Backscattering in a uniform field: a wrong derivation and its repair

Premises

Electrons cross a channel 0 ≤ x ≤ L in steady state, without generation or recombination. A uniform field of magnitude E pushes them toward the drain at x = L, so their potential energy is U = −qEx, with q the elementary charge. They are nondegenerate and near equilibrium: the forward flux F₊ and the backward flux F₋, both counted positive, each keep a thermal velocity distribution at the lattice temperature T. Write κ = qE/(kT), with k Boltzmann's constant.

Let a and b be the reversal rates per unit length of forward and backward electrons, independent of position and of the fluxes. Then

dF₊/dx = dF₋/dx = −aF₊ + bF₋,  (1)

and the net flux J = F₊ − F₋ is constant. The field cannot turn a forward electron round, so a comes from collisions; we take a = 1/λ, with a field-independent backscattering mean free path λ. The backscattering coefficient is r = F₋(0)/F₊(0) for an absorbing drain, F₋(L) = 0.

The wrong attempt

Both streams meet the same scatterers, so set

b = a = 1/λ.  (2, wrong)

Equation (1) becomes dF₋/dx = −J/λ, giving F₋(0) = F₋(L) + JL/λ. With F₊(0) = F₋(0) + J and an absorbing drain,

r_wrong = L/(L + λ).  (3, wrong)

The symptom

The field has dropped out. For arbitrary incoming fluxes the same solution gives

J = λ[F₊(0) − F₋(L)]/(λ + L).

Now let the field be a built-in one, with both ends at the same Fermi level. Boltzmann statistics requires F₊(0) = F₀ and F₋(L) = F₀ exp(κL), where F₀ is the equilibrium one-way flux at x = 0. For E > 0 this makes J negative: a current flows in thermal equilibrium, contradicting the second law.

The faulty line

Line (2) violates detailed balance. The equilibrium fluxes F₊ = F₋ = F₀ exp(κx) must solve (1), which demands

b − a = κ, so b = 1/λ + qE/(kT).  (4)

Backward electrons climb the potential, and the extra term counts those that the field turns round.

The mended derivation

Inserting (4) and F₊ = F₋ + J into (1) gives

dF₋/dx = κF₋ − J/λ.

Multiply by exp(−κx) and integrate from 0 to L:

F₋(0) = F₋(L) exp(−κL) + Jℓ/λ,

where the critical length is

ℓ = ∫₀ᴸ exp(−κx) dx = (kT/(qE))[1 − exp(−qEL/(kT))].  (5)

For an absorbing drain, F₋(0) = Jℓ/λ and F₊(0) = J(1 + ℓ/λ), so

r = ℓ/(ℓ + λ).  (6)

For arbitrary incoming fluxes,

J = λ[F₊(0) − F₋(L) exp(−κL)]/(λ + ℓ),

which vanishes in equilibrium, as required.

For qEL ≫ kT, ℓ approaches kT/(qE), the length of the kT layer, over which the potential energy falls by kT. As E → 0, ℓ → L, so a zero-field check cannot expose the slip. For E > 0 the integrand in (5) is below 1 at x > 0, hence ℓ < L and (3) overestimates r.

The size of the error

Model an InGaAs FET under these premises, with L = 30 nm, T = 300 K, a drop of 0.5 V spread uniformly along the channel, and an assumed λ = 40 nm. The results are the model's.

Here qEL/(kT) = 19.3 and ℓ = 1.55 nm. Equation (6) gives r = 0.0373, whereas (3) gives 0.429, too large by a factor of 11.5. The transmitted fraction 1 − r is 0.963, against the wrong 0.571. For the same injected flux and an absorbing drain, the slip underestimates the current by 40.6 %.

At what drop does the slip begin to matter? The plot shows r against the drop EL at fixed L = 30 nm, λ = 40 nm and T = 300 K: (3) and (6) nearly agree only well below kT/q = 25.9 mV. At larger drops (3) stays at 0.429, while (6) keeps falling and, beyond a few kT/q, joins the curve obtained by replacing ℓ with the length kT/(qE) of the kT layer.

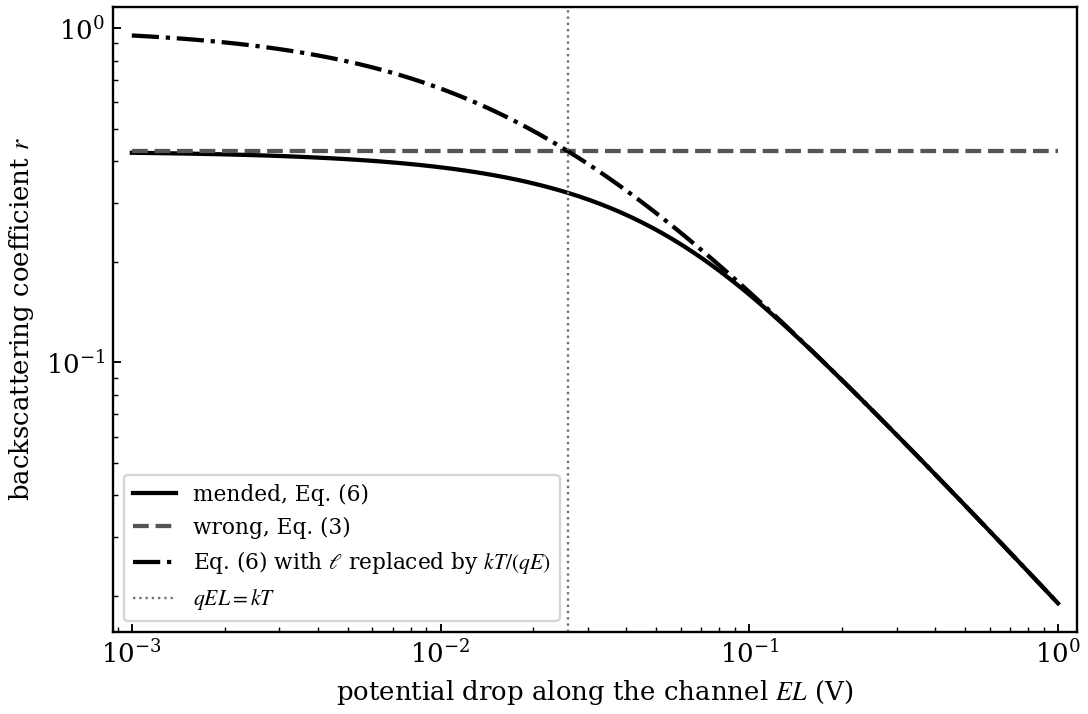

